# Mean resonant-tunnelling conductance through random channel impurities

A gated silicon channel of length $L$ is a tunnel barrier when the Fermi level lies below its band edge. Localised states at the interface then act as stepping stones between source and drain. Averaged over their random positions and energies, and for $L\gg a$, the linear conductance is

$$\boxed{\langle G\rangle=\frac{q^2}{h}\,\pi^2\,g\,A\,a\,\Gamma_0\,e^{-L/a}}$$

This page derives the result twice, first from coherent scattering and then from rate equations.

## Model and conventions

- $q>0$ is the elementary charge, and $A$ is the cross-section normal to the current.
- $g$ is the density of localised states per spin, energy and volume. Each orbital is counted once in $g$, and the two spins give a factor 2 in the current. For a sheet of interface states, $gA=DW$, with $D$ the density per spin, energy and interface area and $W$ the channel width.
- $g$ is constant in energy and position, over all energies that enter the integrals.
- A state at distance $x$ from the source has the couplings
$$\Gamma_L=\Gamma_0e^{-2x/a},\qquad \Gamma_R=\Gamma_0e^{-2(L-x)/a}.$$
They are energies. The escape rates are $\Gamma_L/\hbar$ and $\Gamma_R/\hbar$.
- Electrons do not interact, so the two spins of an orbital fill independently.
- Each path uses one localised state, and the contributions of different states add.

Two abbreviations serve both routes:

$$\gamma=\Gamma_0e^{-L/a},\qquad u=\frac{2x-L}{a}.$$

With them $\Gamma_L=\gamma e^{-u}$ and $\Gamma_R=\gamma e^{u}$, hence

$$\Gamma_L\Gamma_R=\gamma^2,\qquad \Gamma_L+\Gamma_R=2\gamma\cosh u .$$

The product is the same for every position. The sum is smallest at mid-channel, $u=0$.

## Route 1: coherent scattering

**One state.** Let a wave of energy $E$ arrive from the source with amplitude $s_{\rm in}$, normalised so that $|s_{\rm in}|^2$ is the number of electrons per time. The amplitude $c$ on a state of energy $\varepsilon$ obeys

$$E\,c=\left(\varepsilon-\tfrac{i}{2}(\Gamma_L+\Gamma_R)\right)c+\sqrt{\hbar\Gamma_L}\,s_{\rm in}.$$

The flux into the drain is $(\Gamma_R/\hbar)|c|^2$. Solving for $c$ and dividing by $|s_{\rm in}|^2$ gives the Breit–Wigner transmission

$$\mathcal T=\frac{\Gamma_L\Gamma_R}{(E-\varepsilon)^2+(\Gamma_L+\Gamma_R)^2/4}.$$

The reflected amplitude, up to a phase, is $r=1-i\Gamma_L/[E-\varepsilon+\tfrac{i}{2}(\Gamma_L+\Gamma_R)]$. It satisfies $|r|^2+\mathcal T=1$, which confirms the strength of the coupling term.

**All states.** The Landauer formula for two spins, averaged over the states, reads

$$\langle G\rangle=\frac{2q^2}{h}\,gA\int dE\left(-\frac{\partial f}{\partial E}\right)\int d\varepsilon\int_0^L dx\;\mathcal T ,$$

where $f$ is the Fermi function. Set $\varepsilon-E=\gamma s$ and $dx=(a/2)\,du$. Then

$$\mathcal T=\frac{1}{s^2+\cosh^2u}.$$

The integrand is positive and contains no $L$. The limits $u=\pm L/a$ move outwards as $L/a$ grows, so for $L\gg a$ the integral tends to its value over all $u$.

**Position first.** With $t=\tanh u$ and $\cosh^2u=1/(1-t^2)$,

$$\int_{-\infty}^{\infty}\frac{du}{s^2+\cosh^2u}=\int_{-1}^{1}\frac{dt}{1+s^2-s^2t^2}=\frac{2\,\mathrm{arsinh}\,s}{s\sqrt{1+s^2}} .$$

**Energy second.** Put $s=\sinh v$, so that $ds=\cosh v\,dv$:

$$\int_{-\infty}^{\infty}ds\,\frac{2\,\mathrm{arsinh}\,s}{s\sqrt{1+s^2}}=4\int_0^\infty\frac{v\,dv}{\sinh v}.$$

Expanding $1/\sinh v=2\sum_{n\ge0}e^{-(2n+1)v}$ and integrating term by term,

$$4\int_0^\infty\frac{v\,dv}{\sinh v}=8\sum_{n=0}^\infty\frac{1}{(2n+1)^2}=8\cdot\frac{\pi^2}{8}=\pi^2 .$$

The inner integrals therefore give $(a\gamma/2)\,\pi^2$, independent of $E$. The remaining thermal integral is $\int dE\,(-\partial f/\partial E)=1$, so temperature drops out and

$$\langle G\rangle=\frac{2q^2}{h}\,gA\,\frac{a\gamma}{2}\,\pi^2=\frac{q^2}{h}\,\pi^2gAa\,\Gamma_0e^{-L/a}.$$

## Route 2: rate equations

**One state.** Let $p$ be the probability that one spin level at energy $\varepsilon$ is filled. The source and drain have occupations $f_L(\varepsilon)$ and $f_R(\varepsilon)$. Filling and emptying at both ends give

$$\frac{dp}{dt}=\frac{\Gamma_L}{\hbar}(f_L-p)+\frac{\Gamma_R}{\hbar}(f_R-p).$$

In the steady state $p=(\Gamma_Lf_L+\Gamma_Rf_R)/(\Gamma_L+\Gamma_R)$. The electron flow from source to drain is then

$$J=\frac{\Gamma_L}{\hbar}(f_L-p)=\frac1\hbar\,\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}\,(f_L-f_R).$$

**Sum over energy.** Let the chemical potentials differ by $\mu_L-\mu_R=qV$. Two Fermi functions of equal temperature, shifted by $qV$, enclose the area

$$\int d\varepsilon\,(f_L-f_R)=qV .$$

Multiplying the flow by $q$, by 2 for spin and by the density of states, and dividing by $V$, gives

$$\langle G\rangle=\frac{2q^2}{\hbar}\,gA\int_0^L dx\,\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}.$$

**Sum over position.** Use $y=\sqrt{\Gamma_L/\Gamma_R}=e^{(L-2x)/a}$ as the variable. Then $|dx|=(a/2)\,dy/y$, and the combined coupling is $\gamma y/(1+y^2)$. This gives

$$\int_0^L dx\,\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}=\frac{a\gamma}{2}\int_{e^{-L/a}}^{e^{L/a}}\frac{dy}{1+y^2}=\frac{a\gamma}{2}\left(\frac{\pi}{2}-2\arctan e^{-L/a}\right).$$

For $L\gg a$ the bracket tends to $\pi/2$ and the integral to $\pi a\gamma/4$. With $1/\hbar=2\pi/h$,

$$\langle G\rangle=\frac{4\pi q^2}{h}\,gA\,\frac{\pi a\gamma}{4}=\frac{q^2}{h}\,\pi^2gAa\,\Gamma_0e^{-L/a}.$$

The finite length lowers this value by the fraction $(4/\pi)\arctan e^{-L/a}$.

## Comparison with direct tunnelling

Take a rectangular barrier with decay constant $\kappa=1/a$, equal effective mass inside and outside, and an incident wave number $k$. For $L\gg a$, matching the wave and its slope at the entrance gives the amplitude $2k/(k+i\kappa)$ just inside. It decays by $e^{-L/a}$, and matching at the exit multiplies it by $2\kappa/(\kappa-ik)$. The transmission is

$$\mathcal T_{\rm direct}=\frac{16k^2\kappa^2}{(k^2+\kappa^2)^2}\,e^{-2L/a}.$$

Direct tunnelling thus falls as $e^{-2L/a}$, and the mean resonant term as $e^{-L/a}$. Their ratio grows as $e^{L/a}$, with a prefactor that does not depend on $L$.

## Numbers for a model channel

Consider a gate length of 30 nm at 0.3 K. The other parameters are assumed: $a=$ 3 nm, $\Gamma_0=$ 1 meV, $W=$ 1000 nm and $D=$ 10¹² eV⁻¹ cm⁻² per spin. The results belong to this model.

| Quantity | Value |
|---|---|
| $\gamma=\Gamma_0e^{-L/a}$ | 4.54 × 10⁻⁵ meV |
| $k_BT$ | 0.0259 meV |
| $\langle G\rangle$ | 1.34 × 10⁻⁵ $q^2/h$ |
| Fractional finite-length correction | 5.78 × 10⁻⁵ |
| $e^{L/a}$ | 2.20 × 10⁴ |

**What the mean hides.** Count the orbitals within $a$ of mid-channel and within $2k_BT$ of the Fermi level. Their expected number is $N=DW\cdot2a\cdot4k_BT=$ 0.00620. For independently placed states, the fraction of devices with at least one such orbital is $1-e^{-N}$, or 0.619 %.

In the linear-response limit of Route 2, these orbitals carry the fraction $\left(\tfrac4\pi\arctan e^{2}-1\right)\tanh1$ of the mean. The first factor is the share of the position integral with $|u|<2$. The second is $f(\mu-2k_BT)-f(\mu+2k_BT)$. The product is 63.1 %, so a small minority of devices supplies more than half of $\langle G\rangle$. The formula describes an ensemble mean, not a typical device.

The half-width $w$ of the position window around mid-channel is varied from 0 to $L/2$ in the plot, while the energy window stays within $2k_BT$ of the Fermi level and $T=$ 0.3 K, $a=$ 3 nm, $W=$ 1000 nm and $D=$ 10¹² eV⁻¹ cm⁻² are fixed. The share of $\langle G\rangle$ carried by the orbitals in the window, in the limit $L\gg a$, rises steeply at first and levels off near 76.2 %. The fraction of devices with at least one such orbital grows slowly and reaches only 3.05 % at $w=L/2$.

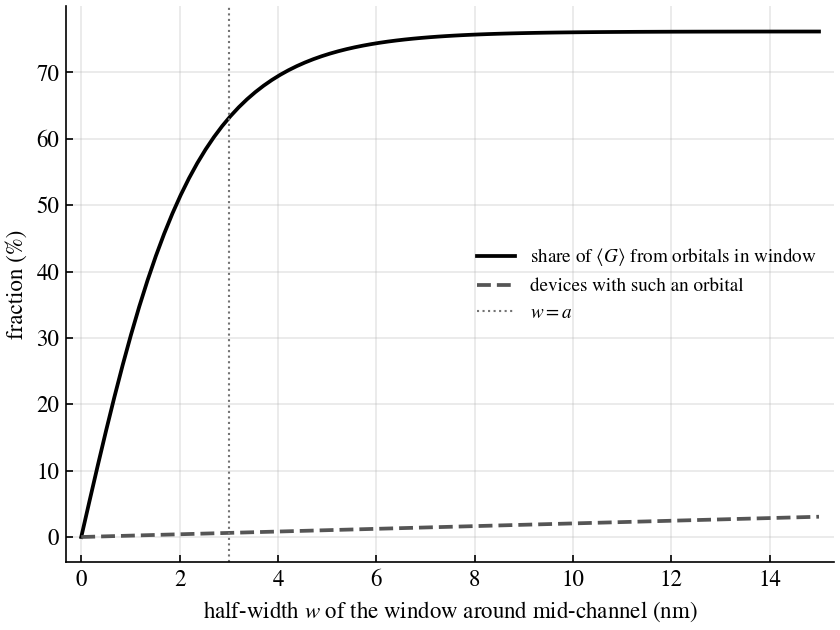

## What each route assumes

Both routes use the model list above: constant $g$, exponential couplings, independent electrons and one state per path. Both take $L\gg a$ for the boxed form.

**Route 1** assumes that the electron keeps its phase while it crosses the state, that the couplings do not vary with energy, and that the bias is small enough for linear response. It sets no condition on $\gamma/k_BT$.

**Route 2** needs no phase memory between entry and exit. It assigns each level a sharp energy, which requires $\Gamma_L+\Gamma_R\ll k_BT$. States near the ends can break this condition, so their weight has to be checked. Widths above $k_BT/10$ occur for $|u|>u_0$, with $\cosh u_0=k_BT/(20\gamma)$. These states hold the share $(4/\pi)\arctan e^{-u_0}$ of the position integral, which vanishes as $\gamma/k_BT\to0$. In the model channel it is 2.24 %.

The routes meet state by state. Integrating the Breit–Wigner line over energy gives

$$\int d\varepsilon\,\mathcal T=2\pi\,\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R},$$

and $2\pi/h=1/\hbar$ turns this into the prefactor of the rate-equation flow. With $g$ constant in energy, the coherent and the sequential picture therefore give the same mean conductance.